# Hylleraas functional and orbital-invariant MP2 equations

The second-order Møller–Plesset (MP2) energy is the minimum of a quadratic functional of the double-excitation amplitudes. The condition for that minimum has the same form in canonical and in localised orbitals. Route 1 derives it by a variational argument and operator algebra, and route 2 by a sum over states and a Laplace transform.

## Conventions and premises

- **P1.** The nuclei are fixed, and the electrons occupy a finite set of real, orthonormal spatial orbitals $\phi_p$.
- **P2.** The reference $|0\rangle$ is a closed-shell Hartree–Fock determinant, so the Fock matrix has no occupied–virtual elements: $f_{ia}=0$.
- **P3.** The lowest eigenvalue of the virtual block $f_v$ exceeds the highest eigenvalue of the occupied block $f_o$ by a gap $\epsilon_g>0$.

Indices $i,j,k,l$ are occupied, $a,b,c,d$ virtual and $p,q,r,s$ general. Sums are unrestricted unless marked. The integral $(pq|rs)$ is the Coulomb energy between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. With $E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}$, the electronic Hamiltonian and the Fock matrix are

$$H=\sum_{pq}h_{pq}E_{pq}+\tfrac12\sum_{pqrs}(pq|rs)\,(E_{pq}E_{rs}-\delta_{qr}E_{ps}),$$

$$f_{pq}=h_{pq}+\sum_k\big[2(pq|kk)-(pk|kq)\big].$$

The partition is $H_0=\sum_{pq}f_{pq}E_{pq}$ and $V=H-H_0$. By P2, $H_0|0\rangle=E_0|0\rangle$ with $E_0=2\sum_i f_{ii}$. The energy $E^{(2)}$ is the coefficient of $\lambda^2$ in the eigenvalue of $H_0+\lambda V$ that starts at $E_0$.

**Arrays.** Amplitude arrays are real and have the pair symmetry $X_{ij}^{ab}=X_{ji}^{ba}$. The array of integrals $K_{ij}^{ab}=(ia|jb)$ has it too. Each array defines a state orthogonal to $|0\rangle$:

$$|X\rangle=\tfrac12\sum_{ijab}X_{ij}^{ab}\,E_{ai}E_{bj}|0\rangle. \tag{1}$$

Let $X^\pm=\tfrac12(X_{ij}^{ab}\pm X_{ij}^{ba})$ be the parts even and odd under exchange of $a$ and $b$. We define the product

$$X\cdot Y=\sum_{ijab}\big(2X_{ij}^{ab}-X_{ij}^{ba}\big)Y_{ij}^{ab}=\sum_{ijab}\big(X^+Y^++3X^-Y^-\big). \tag{2}$$

The second form shows that it is symmetric and positive definite, so $\lVert X\rVert^2=X\cdot X$ defines a norm. We also define a linear map that preserves the pair symmetry:

$$(\mathcal AX)_{ij}^{ab}=\sum_c\big(f_{ac}X_{ij}^{cb}+X_{ij}^{ac}f_{cb}\big)-\sum_k\big(f_{ik}X_{kj}^{ab}+f_{kj}X_{ik}^{ab}\big). \tag{3}$$

**Rotations.** Take orthogonal matrices $U$ and $W$, and set $\phi'_i=\sum_k\phi_kU_{ki}$ and $\phi'_a=\sum_c\phi_cW_{ca}$. The determinant is multiplied by $(\det U)^2=1$. The sum over $k$ in $f_{pq}$ is unchanged, so $f'_o=U^{\mathsf T}f_oU$ and $f'_v=W^{\mathsf T}f_vW$. The integrals $K$ transform by the rule

$${X'}_{ij}^{ab}=\sum_{klcd}U_{ki}U_{lj}W_{ca}W_{db}\,X_{kl}^{cd}. \tag{4}$$

Since $E'_{ai}=\sum_{ck}W_{ca}U_{ki}E_{ck}$, an array transformed by (4) describes the same state (1) in the new orbitals.

## The result

Under P1–P3, every trial array $T$ satisfies

$$J[T]\equiv2\langle T|V|0\rangle+\langle T|H_0-E_0|T\rangle=2(T\cdot K)+T\cdot\mathcal AT\ \ge\ E^{(2)}. \tag{5}$$

The Hylleraas functional $J$ is stationary where the residual $R=K+\mathcal AT$ vanishes:

$$(ia|jb)+\sum_c\big(f_{ac}T_{ij}^{cb}+T_{ij}^{ac}f_{cb}\big)-\sum_k\big(f_{ik}T_{kj}^{ab}+f_{kj}T_{ik}^{ab}\big)=0. \tag{6}$$

This equation has a unique solution, written $t$. For any amplitude error $Z=T-t$,

$$E^{(2)}=K\cdot t,\qquad J[t+Z]=E^{(2)}+Z\cdot\mathcal AZ. \tag{7}$$

Under occupied–occupied and virtual–virtual rotations, (6) keeps its form, $t$ and $R$ transform by (4), and $J$ and $E^{(2)}$ keep their values.

## Route 1: variation and operator algebra

This route works from the start in arbitrary orbitals that satisfy P1 and P2.

### Step 1. Complete the square

Write $M=H_0-E_0$ and $Q=1-|0\rangle\langle0|$. With $\langle0|\Psi_1\rangle=0$, the first and second orders of the Schrödinger equation give

$$M|\Psi_1\rangle=-QV|0\rangle,\qquad E^{(2)}=\langle0|V|\Psi_1\rangle. \tag{8}$$

For a real state $|\chi\rangle$ orthogonal to $|0\rangle$, (8) gives $\langle\chi|V|0\rangle=-\langle\chi|M|\Psi_1\rangle$. The choice $\chi=\Psi_1$ shows that $E^{(2)}=-\langle\Psi_1|M|\Psi_1\rangle$. Hence

$$2\langle\chi|V|0\rangle+\langle\chi|M|\chi\rangle=E^{(2)}+\langle\chi-\Psi_1|M|\chi-\Psi_1\rangle. \tag{9}$$

The eigenvalues of the one-electron operator $H_0$ are sums of eigenvalues of $f$. Each eigenstate orthogonal to $|0\rangle$ has at least one electron moved from the occupied to the virtual space, which costs at least $\epsilon_g$ by P3. So $M$ is positive definite on these states, and the last term of (9) is positive unless $\chi=\Psi_1$.

### Step 2. Find the source term

Because $|0\rangle$ is an eigenstate of $H_0$, we have $QV|0\rangle=QH|0\rangle$. Terms of $H$ that empty two occupied spin orbitals into two virtual ones carry $(ai|bj)$. Terms that excite one electron carry $h_{ai}$, the direct integrals $2(ai|kk)$ and the exchange integrals $-(ak|ki)$, which add up to $f_{ai}$. Therefore

$$QV|0\rangle=\sum_{ia}f_{ai}E_{ai}|0\rangle+\tfrac12\sum_{ijab}(ai|bj)E_{ai}E_{bj}|0\rangle=|K\rangle, \tag{10}$$

where P2 removes the first sum.

### Step 3. Apply the zeroth-order Hamiltonian

The commutator $[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}$ and P2 give

$$[H_0,E_{ai}]=\sum_cf_{ca}E_{ci}-\sum_kf_{ik}E_{ak}.$$

Moving $H_0$ through both excitation operators yields

$$M\,E_{ai}E_{bj}|0\rangle=\big([H_0,E_{ai}]\,E_{bj}+E_{ai}\,[H_0,E_{bj}]\big)|0\rangle.$$

Multiply by $\tfrac12T_{ij}^{ab}$, sum, and rename the indices so that each term multiplies $E_{ai}E_{bj}|0\rangle$. The first commutator supplies the terms of (3) that act on $a$ and $i$, and the second those that act on $b$ and $j$:

$$M|T\rangle=|\mathcal AT\rangle. \tag{11}$$

### Step 4. Evaluate the overlap

Two double excitations overlap when their holes match and their particles match, which can happen in four ways. Matching holes and particles in the same order leaves two free spin sums and gives a factor 4. Matching them in opposite orders leaves one spin sum and one fermion exchange, and gives $-2$:

$$\langle0|E_{jb}E_{ia}E_{ck}E_{dl}|0\rangle=4\delta_{ik}\delta_{jl}\delta_{ac}\delta_{bd}+4\delta_{il}\delta_{jk}\delta_{ad}\delta_{bc}-2\delta_{ik}\delta_{jl}\delta_{ad}\delta_{bc}-2\delta_{il}\delta_{jk}\delta_{ac}\delta_{bd}.$$

Contracting with $\tfrac14X_{ij}^{ab}Y_{kl}^{cd}$ and using the pair symmetry gives

$$\langle X|Y\rangle=\sum_{ijab}X_{ij}^{ab}\big(2Y_{ij}^{ab}-Y_{ij}^{ba}\big)=X\cdot Y. \tag{12}$$

### Step 5. Make the functional stationary

Equations (10)–(12) turn the left side of (9), with $\chi=T$, into $2(T\cdot K)+T\cdot\mathcal AT$. This proves (5). They also give $X\cdot\mathcal AY=\langle X|M|Y\rangle$, so $\mathcal A$ is symmetric and positive definite in the product (2). The first variation is then

$$\delta J=2\,\delta T\cdot(K+\mathcal AT)=2\,\delta T\cdot R.$$

The residual has the pair symmetry, so $\delta T\propto R$ is an allowed variation. Stationarity thus requires $\lVert R\rVert=0$, which is (6). The solution $t$ exists and is unique because $\mathcal A$ is positive definite.

By (10) and (11), $|t\rangle$ solves (8), so $|\Psi_1\rangle=|t\rangle$. The energy formula in (8) becomes $E^{(2)}=K\cdot t$, and (9) becomes the second part of (7).

### Step 6. Rotate the orbitals

The definition of $J$ contains $|0\rangle$, $H_0$, $V$ and $|T\rangle$, and a rotation with (4) changes none of them. So $J$ and its minimum are invariant. The residual is the array of the fixed state $QV|0\rangle+M|T\rangle$, so it transforms by (4). If it vanishes in one set of orbitals, it vanishes in every rotated set.

## Route 2: sum over states and Laplace transform

This route solves the problem in canonical orbitals and then finds an expression for the solution that holds after any rotation.

### Step 1. Sum over determinants

Choose $U$ and $W$ to diagonalise $f_o$ and $f_v$, with eigenvalues $\epsilon_i$ and $\epsilon_a$. Every determinant $|\mu\rangle$ is then an eigenstate of $H_0$, with eigenvalue $E_\mu$, and the Rayleigh–Schrödinger formula reads

$$E^{(2)}=-\sum_{\mu\ne0}\frac{\langle\mu|V|0\rangle^2}{E_\mu-E_0}.$$

Single excitations drop out by Brillouin's theorem, which is P2. Triple and higher excitations drop out by the Slater–Condon rules. A double excitation has the denominator

$$\Delta_{ij}^{ab}=\epsilon_a+\epsilon_b-\epsilon_i-\epsilon_j\ \ge\ 2\epsilon_g.$$

The Slater–Condon rules give two kinds of numerator:

- **Opposite spins.** There is one determinant $i{\uparrow}\,j{\downarrow}\to a{\uparrow}\,b{\downarrow}$ for each $(i,j,a,b)$, with matrix element $K_{ij}^{ab}$.
- **Equal spins.** For each spin direction there is one determinant for each $i<j$ and $a<b$, with matrix element $K_{ij}^{ab}-K_{ij}^{ba}$, which is twice $K^-$.

Lifting the restrictions on the second kind brings a factor $\tfrac14$, so the two spin directions contribute $-2\sum(K^-)^2/\Delta$. In the first kind the cross term $K^+K^-$ sums to zero, since $\Delta$ is even in $a$ and $b$. The total is

$$E^{(2)}=-\sum_{ijab}\frac{(K^+)^2+3(K^-)^2}{\Delta}=K\cdot t,\qquad t_{ij}^{ab}\equiv-\frac{K_{ij}^{ab}}{\Delta_{ij}^{ab}}. \tag{13}$$

### Step 2. Bound each term

For real numbers $\kappa$, $y$ and $\Delta>0$,

$$2\kappa y+\Delta y^2=-\frac{\kappa^2}{\Delta}+\Delta\Big(y+\frac{\kappa}{\Delta}\Big)^2\ \ge\ -\frac{\kappa^2}{\Delta}.$$

Apply this to $(\kappa,y)=(K^+,T^+)$ with weight 1 and to $(K^-,T^-)$ with weight 3, and sum over all indices. With $\Delta T$ denoting the element-by-element product,

$$2(T\cdot K)+T\cdot\Delta T=E^{(2)}+(T-t)\cdot\Delta(T-t)\ \ge\ E^{(2)}. \tag{14}$$

Expanding (1) in spin orbitals gives the coefficient $T_{ij}^{ab}$ on each opposite-spin determinant and twice $T^-$ on each equal-spin determinant. The counting of step 1 then gives $\langle T|V|0\rangle=T\cdot K$ and $\langle T|H_0-E_0|T\rangle=T\cdot\Delta T$. In canonical orbitals (3) reduces to $\mathcal AT=\Delta T$, so (14) proves (5) and (7) in these orbitals.

### Step 3. Remove the denominators

Since $\Delta>0$, we can write $1/\Delta=\int_0^\infty e^{-\tau\Delta}\,d\tau$, where $\tau$ is an inverse energy. The exponential splits into one factor per orbital, and each factor is an element of a diagonal matrix exponential. Thus

$$t=-\int_0^\infty Y(\tau)\,d\tau,\qquad Y_{ij}^{ab}=\sum_{klcd}(e^{\tau f_o})_{ik}(e^{\tau f_o})_{jl}(e^{-\tau f_v})_{ac}(e^{-\tau f_v})_{bd}\,K_{kl}^{cd}. \tag{15}$$

Now evaluate the same expression in rotated orbitals. The power series of the exponential gives $e^{\tau f'_o}=U^{\mathsf T}e^{\tau f_o}U$, and likewise for $f_v$ with $W$. On each summed index, a rotation matrix from an exponential meets one from $K'$, and they cancel by $UU^{\mathsf T}=1$ or $WW^{\mathsf T}=1$. One rotation matrix remains on each free index, so $Y$ transforms by (4). Formula (15) therefore gives the amplitudes of the same state in every rotated set of orbitals.

### Step 4. Differentiate and integrate

In any such set, differentiating $Y$ brings down $+f_o$ on each occupied index and $-f_v$ on each virtual index. Comparison with (3) gives

$$\frac{dY}{d\tau}=-\mathcal AY,\qquad Y(0)=K.$$

Each element of $Y$ is a linear combination of the functions $e^{-\tau\Delta}$, so $Y\to0$ as $\tau\to\infty$. Consequently

$$\mathcal At=-\int_0^\infty\mathcal AY\,d\tau=\int_0^\infty\frac{dY}{d\tau}\,d\tau=-K,$$

which is (6).

### Step 5. Carry over the bound

The cancellation used in step 3 also gives $\mathcal A'X'=(\mathcal AX)'$. So in every set of orbitals the eigenvalues of $\mathcal A$ are the positive numbers $\Delta$, the solution of (6) is unique, and $R$ transforms by (4).

The transformation (4) is orthogonal. It commutes with the exchange of $a$ and $b$, because both indices carry the same $W$. It therefore preserves the product (2). Every term of (14) keeps its value, which proves (5), (7) and the invariance of $J$ for all rotated orbitals.

## What each route assumes

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Starting point | First-order equation (8) | Sum over eigenstates of $H_0$ |
| Orthonormality (P1) | Gives the commutator and the overlap (12) | Gives the Slater–Condon rules and the cancellation of rotation matrices |
| Hartree–Fock condition (P2) | Removes singles from (10) and keeps (11) within the doubles | Removes singles from the sum and lets rotations within the blocks diagonalise $f$ |
| Gap (P3) | Makes the stationary point a unique minimum | Gives the termwise bound and makes (15) converge |
| One-electron $H_0$ | Makes $[H_0,E_{ai}]$ a sum of single excitations | Makes $\Delta$ additive, so that $e^{-\tau\Delta}$ factorises |
| Canonical orbitals | Not constructed | Needed as an intermediate |

**The gap enters differently.** Suppose that no $\Delta$ is zero but one is negative. The algebra of route 1 still leads to (6), with a unique solution. However, $J$ then decreases without bound along the corresponding eigenvector of $\mathcal A$, and the inequality in (5) is lost. In route 2 the integral (15) diverges if that element of $K$ is nonzero, so the derivation of (6) itself depends on P3.

**The variational step is more general.** Equation (9) and its bound hold for any real symmetric $H_0$ that has $|0\rangle$ as its nondegenerate ground state. The explicit formula (15) of route 2 rests on the one-electron form of $H_0$.

**Both routes bound a Taylor coefficient.** Neither uses convergence of the perturbation series at $\lambda=1$, and neither compares $J$ with an eigenvalue of $H$.

**Both routes leave all amplitudes free.** Minimising $J$ over a subspace of arrays still gives an upper bound to $E^{(2)}$, by (5). That bound is invariant under rotations that map the subspace onto itself. Other rotations can change it, as the model below shows.

## Error bounds from the residual

Define the projected energy $E_P[T]=K\cdot T$. From (5) and (7),

$$E_P-E^{(2)}=K\cdot Z,\qquad J=E_P+T\cdot R.$$

The error of $E_P$ is linear in $Z$, and adding $T\cdot R$ makes it quadratic. Since $R=\mathcal AZ$, the error of $J$ equals $R\cdot\mathcal A^{-1}R$. The eigenvalues of $\mathcal A$ lie between $\Delta_{\min}=2\epsilon_g$ and the largest denominator $\Delta_{\max}$, so

$$\frac{\lVert R\rVert^2}{\Delta_{\max}}\ \le\ J[T]-E^{(2)}\ \le\ \frac{\lVert R\rVert^2}{\Delta_{\min}}. \tag{16}$$

A trial array and its residual thus bracket $E^{(2)}$ without knowledge of $t$.

## Worked model: two bonds in Boys orbitals

We model two equivalent Si–H bonds on one silicon atom by four electrons in four orbitals. All parameters are assumed, and the results belong to the model.

### Orbitals and parameters

A mirror $x\to-x$ exchanges the bonds. The canonical occupied orbitals are $g$ (even) and $u$ (odd). We assume that they share a centroid, taken as the origin, and that $\langle g|x|u\rangle=x_0\ne0$. The elements of $y$ and $z$ between them vanish by symmetry.

Boys orbitals maximise $\sum_i|\langle i|\mathbf r|i\rangle|^2$. The orbitals $\phi_1=g\cos\theta+u\sin\theta$ and $\phi_2=g\sin\theta-u\cos\theta$ have centroids at $x=\pm x_0\sin2\theta$. The sum is $2x_0^2\sin^22\theta$, with a maximum at $\theta=\pi/4$. The same premises for the virtual pair $\bar g,\bar u$ give $\phi_3$ on the bond of $\phi_1$ and $\phi_4$ on the bond of $\phi_2$. In these orbitals

$$f_o=\begin{pmatrix}\alpha_o&\beta_o\\ \beta_o&\alpha_o\end{pmatrix},\qquad f_v=\begin{pmatrix}\alpha_v&\beta_v\\ \beta_v&\alpha_v\end{pmatrix}.$$

The assumed Fock elements are $\alpha_o$ = −15 eV, $\beta_o$ = −2 eV, $\alpha_v$ = 5 eV and $\beta_v$ = −1 eV. The assumed integrals are $(13|13)=(24|24)=K_0$ = 3 eV and $(13|24)=K_1$ = 0.5 eV. Integrals not related to these by index symmetry are set to zero, and $h$ is chosen to reproduce $f$.

With $D=\alpha_v-\alpha_o$, the extreme denominators are $2(D\mp|\beta_o|\mp|\beta_v|)$. This gives $\Delta_{\min}$ = 34 eV and $\Delta_{\max}$ = 46 eV, so P3 holds.

### The energy

In canonical orbitals, the integrals among the densities $g\bar g$ and $u\bar u$ equal $k_+=(K_0+K_1)/2$. Those among $g\bar u$ and $u\bar g$ equal $k_-=(K_0-K_1)/2$, and those between the two groups vanish. Equation (13) becomes

$$E^{(2)}=-\frac{k_+^2D}{D^2-(\beta_v-\beta_o)^2}-\frac{k_-^2D}{D^2-(\beta_v+\beta_o)^2}-\frac{2(k_+^2+k_-^2-k_+k_-)}{D}. \tag{17}$$

The first two terms come from the pairs with $i=j$, and the last from those with $i\ne j$. Four evaluations agree:

| Method | $E^{(2)}$ (eV) |
|---|---|
| Canonical formula (17) | −0.47718 |
| Linear system (6) in Boys orbitals | −0.47718 |
| Integral (15) in Boys orbitals | −0.47718 |
| Lowest eigenvalue of $H_0+\lambda V$ among all determinants with two electrons of each spin, by a central second difference with step 0.002 in $\lambda$ | −0.47718 |

### Linear and quadratic errors

Start from $T_0=-K/(2D)$, which ignores the off-diagonal Fock elements, and iterate $T_{n+1}=T_n-R[T_n]/(2D)$. Each step multiplies $Z$ by $1-\mathcal A/(2D)$, whose eigenvalues are at most $\rho=(|\beta_o|+|\beta_v|)/D$ = 0.150 in magnitude. Each step therefore multiplies $\lVert Z\rVert$ by at most $\rho$, and the error of $J$ by at most $\rho^2$.

| $n$ | $\lVert Z\rVert$ | $E_P-E^{(2)}$ (meV) | $J-E^{(2)}$ (meV) | Upper bound in (16) (meV) |
|---|---|---|---|---|
| 0 | 0.00753 | 2.18 | 2.18 | 2.52 |
| 1 | 0.00104 | 2.18 | 0.0414 | 0.0477 |
| 2 | 1.54 × 10⁻⁴ | 0.0414 | 9.13 × 10⁻⁴ | 0.00105 |
| 3 | 2.31 × 10⁻⁵ | 0.0414 | 2.05 × 10⁻⁵ | 2.36 × 10⁻⁵ |

The repeated entries follow from a parity rule. Each nonzero element of $K$ has an even number of indices on either bond, and each off-diagonal Fock element moves one index to the other bond. The residuals of $T_0$ and $T_2$ have odd numbers, so they are orthogonal to $K$. These two updates leave $E_P$ unchanged while they lower $J$, and $J[T_0]=E_P[T_0]$.

### A restriction that depends on the orbitals

Now minimise $J$ with all amplitudes for $i\ne j$ set to zero. In canonical orbitals the minimum is the first two terms of (17), which make up 48.9 % of $E^{(2)}$.

In Boys orbitals the restriction removes the terms in $\beta_o$. After $f_v$ is diagonalised, each of the two remaining pairs has four integrals of magnitude $K_0/2$, with denominators $2D+2\beta_v$, $2D-2\beta_v$ and twice $2D$. The minimum is

$$J_{\min}=-\frac{K_0^2}{2}\left(\frac{D}{D^2-\beta_v^2}+\frac1D\right),$$

which is 94.4 % of $E^{(2)}$. Both minima lie above $E^{(2)}$, as (5) requires. They differ because the condition $i=j$ selects different subspaces in the two sets of orbitals, and in this model the Boys subspace gives the lower bound of the two.

Restricting $J$ to the pairs $i=j$ gives the two minima plotted with $E^{(2)}$ against $\beta_o$, at fixed $D$ = 20 eV, $\beta_v$ = −1 eV, $K_0$ = 3 eV and $K_1$ = 0.5 eV. Both stay above $E^{(2)}$ throughout, but the Boys minimum does not depend on $\beta_o$ and is close to $E^{(2)}$ only while the bonds are weakly coupled. The canonical minimum follows $E^{(2)}$ at a constant distance, set by the last term of (17), and becomes the tighter bound only when $|\beta_o|$ far exceeds its assumed value.

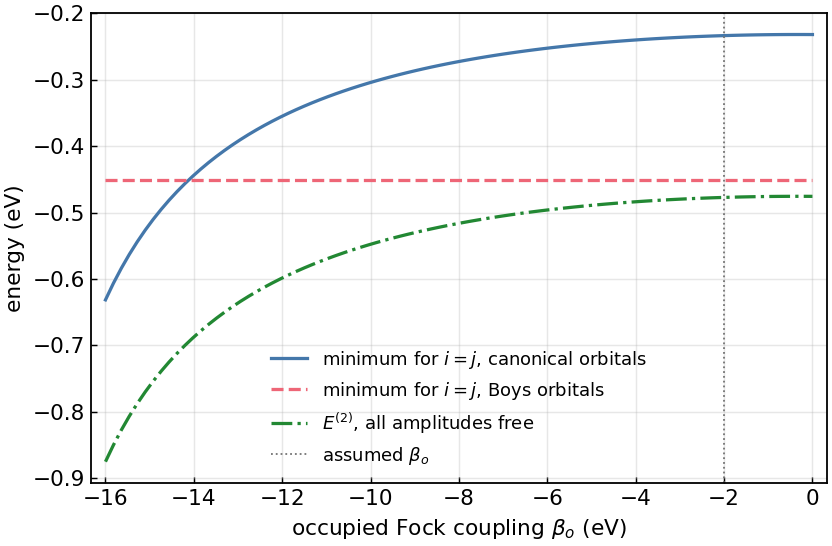

